\section{Residual beam motion in conjugate blanking}

In conjugate blanking the deflection plates are centred on a crossover of the beam, and this crossover is the object that the following lenses image onto the target. A deflected beam then appears to pivot about the crossover. For a static voltage the pivot is undisplaced. For a linear voltage ramp it is displaced, because each electron needs a finite time to pass the plates and meets a changing field on the way. This page derives the displacement twice.

\subsection{Model and conventions}

The beam travels along $+z$ with longitudinal speed $v$. The plates have length $L$ and gap $d$, and occupy $-L/2<z<L/2$. The undeflected crossover is at $x=0$, $z=0$. The voltage $V$ is the potential of the plate at $x=+d/2$ minus that of the plate at $x=-d/2$. The field between them is $E_x=-V/d$. An electron has charge $-e$ with $e>0$ and mass $m$, so the force on it is
\begin{equation}
F=\frac{eV}{d},
\label{eq:force}
\end{equation}
which points towards $+x$ for $V>0$.

Let $t_0$ be the time at which a given electron passes $z=0$, and let $\tau=t-t_0$, so that $z=v\tau$. The electron is between the plates for $-h<\tau<h$, with
\begin{equation}
h=\frac{L}{2v},\qquad T=2h=\frac{L}{v}.
\end{equation}
During this interval the voltage is
\begin{equation}
V(t_0+\tau)=V_0+\dot V\tau ,
\label{eq:ramp}
\end{equation}
where $V_0$ is the voltage at the moment of passing the centre and $\dot V=dV/dt$ is constant.

Behind the plates the electron moves on a straight line. Extended backwards, this line meets the plane $z=0$ at a position $x_{\mathrm v}$. If all rays of the beam share the same $x_{\mathrm v}$, that point is the virtual crossover. The claim is
\begin{equation}
x_{\mathrm v}=-\frac{eL^3\dot V}{12\,m\,d\,v^3}.
\label{eq:result}
\end{equation}

\subsection{Route 1: integrate the trajectory and extend it backwards}

Take a ray that would pass through the undeflected crossover with transverse velocity $w$. At the entrance, $\tau=-h$, it has
\begin{equation}
x(-h)=-wh,\qquad \dot x(-h)=w .
\end{equation}
With $k=e/(md)$, Newton's second law between the plates reads
\begin{equation}
\ddot x=k\,(V_0+\dot V\tau).
\end{equation}
One integration from $-h$ to $\tau$ gives the transverse velocity,
\begin{equation}
\dot x(\tau)=w+k\left[V_0(\tau+h)+\frac{\dot V}{2}(\tau^2-h^2)\right].
\end{equation}
A second integration gives the position,
\begin{equation}
x(\tau)=w\tau+k\left[\frac{V_0}{2}(\tau+h)^2+\frac{\dot V}{6}(\tau+h)^2(\tau-2h)\right].
\end{equation}
At the exit, $\tau=h$, these become
\begin{equation}
\dot x(h)=w+2kV_0h,\qquad
x(h)=wh+2kV_0h^2-\frac{2}{3}k\dot Vh^3 .
\end{equation}
The ramp has dropped out of the exit velocity but remains in the exit position. Extending the exit line backwards by the time $h$ leads to the plane $z=0$:
\begin{equation}
x_{\mathrm v}=x(h)-h\,\dot x(h)=-\frac{2}{3}k\dot Vh^3 .
\end{equation}
The terms in $w$ and in $V_0$ cancel. Inserting $k=e/(md)$ and $h=L/(2v)$ gives
\begin{equation}
x_{\mathrm v}=-\frac{2}{3}\,\frac{e\dot V}{md}\,\frac{L^3}{8v^3}
=-\frac{eL^3\dot V}{12\,m\,d\,v^3},
\end{equation}
which is Eq.~\eqref{eq:result}. Since $w$ is absent, all rays share this point.

\subsection{Route 2: use the virtual ray as canonical coordinates}

This route never solves for the trajectory. It follows the virtual crossing point itself, as a coordinate that stays constant when no force acts.

The transverse motion has the Hamiltonian
\begin{equation}
H=\frac{p^2}{2m}-F(\tau)\,x .
\end{equation}
Choose the generating function
\begin{equation}
G(x,P,\tau)=xP-\frac{P^2\tau}{2m}.
\end{equation}
It defines the new momentum $P$ and the new coordinate $Q$ through
\begin{equation}
p=\frac{\partial G}{\partial x}=P,\qquad
Q=\frac{\partial G}{\partial P}=x-\frac{P\tau}{m}.
\end{equation}
Thus $Q$ is the position at which the instantaneous tangent to the trajectory meets the plane $z=0$. The new Hamiltonian is
\begin{equation}
\tilde H=H+\frac{\partial G}{\partial\tau}
=-F(\tau)\left(Q+\frac{P\tau}{m}\right),
\end{equation}
because the two kinetic terms cancel. Hamilton's equations follow:
\begin{equation}
\frac{dQ}{d\tau}=\frac{\partial\tilde H}{\partial P}=-\frac{\tau F(\tau)}{m},
\qquad
\frac{dP}{d\tau}=-\frac{\partial\tilde H}{\partial Q}=F(\tau).
\end{equation}
Every incoming ray aims at the undeflected crossover, so $Q=0$ at the entrance. The value of $Q$ at the exit is $x_{\mathrm v}$:
\begin{equation}
x_{\mathrm v}=-\frac{1}{m}\int_{-h}^{h}\tau F(\tau)\,d\tau .
\label{eq:moment}
\end{equation}
The displacement is therefore $-1/m$ times the first time moment of the force, taken about the passage through the centre. Equations~\eqref{eq:force} and \eqref{eq:ramp} give
\begin{equation}
x_{\mathrm v}=-\frac{e}{md}\int_{-h}^{h}\left(V_0\tau+\dot V\tau^2\right)d\tau
=-\frac{2e\dot Vh^3}{3md}
=-\frac{eL^3\dot V}{12\,m\,d\,v^3}.
\end{equation}
The static term is odd in $\tau$ and integrates to zero. The ramp term is even and survives.

\subsection{Reading the result}

For $\dot V>0$ the virtual crossover moves towards $-x$, away from the plate whose potential is rising relative to the other. Relative to the constant voltage $V_0$, the electron receives too small a kick before the centre and too large a kick after it. The two errors cancel in the exit slope. They add in the position, because their lever arms to the centre have opposite signs.

The static deflection angle, in the small-angle form $\theta=\Delta\dot x/v$, is
\begin{equation}
\theta=\frac{eVL}{m\,d\,v^2}.
\label{eq:angle}
\end{equation}
With $\dot\theta$ its rate of change during the ramp, Eq.~\eqref{eq:result} becomes
\begin{equation}
x_{\mathrm v}=-\frac{L}{12}\,\dot\theta\,T .
\end{equation}
The displacement is one twelfth of the plate length times the change of the static angle during one transit.

\subsection{When the beam actually moves}

Equation~\eqref{eq:result} contains neither $V_0$ nor $t_0$. While the ramp runs, successive electrons thus share one displaced crossover. The motion occurs at the ends of the ramp.

Suppose the voltage is constant until a time $t_{\mathrm s}$ and rises linearly afterwards. For an electron with $r=t_{\mathrm s}-t_0$ between $-h$ and $h$, the ramp contributes only for $\tau>r$. Equation~\eqref{eq:moment} then contains
\begin{equation}
\int_r^h(\tau-r)\,\tau\,d\tau=\frac{(h-r)^2(2h+r)}{6}.
\end{equation}
Divided by its value $2h^3/3$ at $r=-h$, this gives the fraction of the full displacement:
\begin{equation}
f(r)=\frac{(h-r)^2(2h+r)}{4h^3},\qquad
\frac{df}{dr}=-\frac{3(h^2-r^2)}{4h^3}\le 0 .
\end{equation}
Later electrons have smaller $r$, so the displacement grows steadily from zero to its full value within one transit time $T$. An electron at the centre when the ramp starts has $f(0)=1/2$.

The end of the ramp is equivalent to adding a second ramp of slope $-\dot V$. Since Eq.~\eqref{eq:moment} is linear in the force, the displacement returns to zero, again within $T$. For a ramp longer than $T$ the residual motion consists of a step out and a step back.

The displacement $x_{\mathrm v}$, divided by its full value from Eq.~\eqref{eq:result}, is plotted against the time at which the electron passes the centre, for ramps of equal slope $\dot V$ lasting $3T$ and $T/2$. The longer ramp gives two separate steps with a plateau at the full displacement between them. With the shorter ramp the return begins before the full displacement is reached, and only a single lower peak remains.

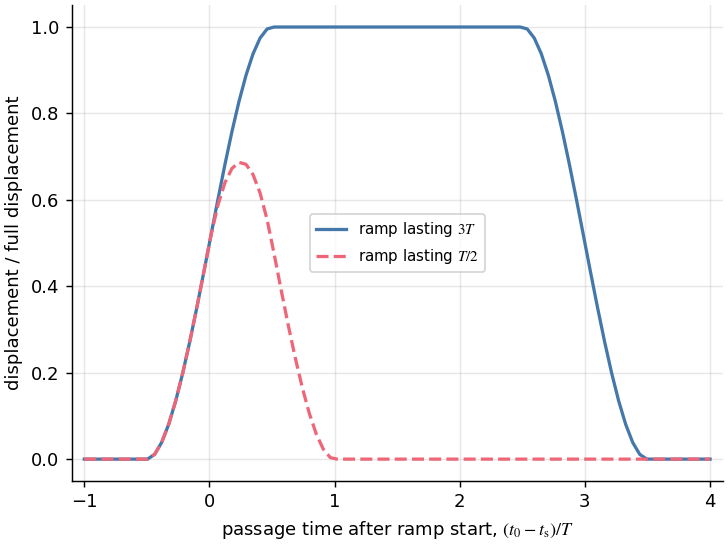

\subsection{Numbers for a multibeam blanker}

Take a beam energy of 10 keV, plates 0.1 mm long and a ramp of 3 V/ns. The gap is an assumed 0.02 mm, and the blanking voltage an assumed 3 V. The speed follows from $E_0=mv^2/2$, where $E_0$ is the kinetic energy.

\begin{center}
\begin{tabular}{ll}
Electron speed $v$ & 59.3 mm/ns\\
Transit time $T$ & 1.69 ps\\
Ramp duration & 1 ns\\
Final deflection angle $\theta$ & 0.750 mrad\\
Displacement $|x_{\mathrm v}|$ during the ramp & 10.5 pm
\end{tabular}
\end{center}

The ramp lasts longer than one transit, so the full displacement is reached. Its value belongs to this model blanker, since it scales as $1/d$ with the assumed gap.

\subsection{Comparison with an axial misalignment}

Let the plate centre lie at $z=\delta$ instead of at the crossover. The limits in Eq.~\eqref{eq:moment} become $\delta/v-h$ and $\delta/v+h$. A static voltage now gives
\begin{equation}
x_{\mathrm v}=-\frac{eV}{md}\,\frac{2h\delta}{v}
=-\frac{eVL\delta}{m\,d\,v^2}=-\theta\,\delta .
\end{equation}
The absence of a static shift therefore depends on the centring. The static shift at voltage $V$ equals in magnitude the ramp displacement of centred plates when
\begin{equation}
|\delta|=\frac{L^2|\dot V|}{12\,v\,|V|}.
\end{equation}
The gap cancels here. For the blanker above at its full blanking voltage, this offset is 14.1 nm.

\subsection{What each route assumes}

Both routes share these premises:
\begin{itemize}
\item The motion is nonrelativistic, and the electric force is the only force.
\item The field is purely transverse, uniform between the plates and zero outside. It follows the applied voltage at the same instant along the whole length.
\item All rays have the same constant longitudinal speed $v$ and, without a voltage, meet at the centre of the plates.
\item For Eq.~\eqref{eq:result}, the ramp is linear during the whole transit, and the electron strikes no plate.
\end{itemize}

Route 1 puts in the linear ramp from the start, and it yields the complete path between the plates.

Route 2 assumes that the force derives from a potential energy linear in $x$, so that a Hamiltonian description applies. It needs the waveform only in the last integral. Up to Eq.~\eqref{eq:moment}, $F(\tau)$ may be any integrable function of time that vanishes outside the transit. The static shift then vanishes if $F$ is even in $\tau$, which a static field profile symmetric about the crossover ensures.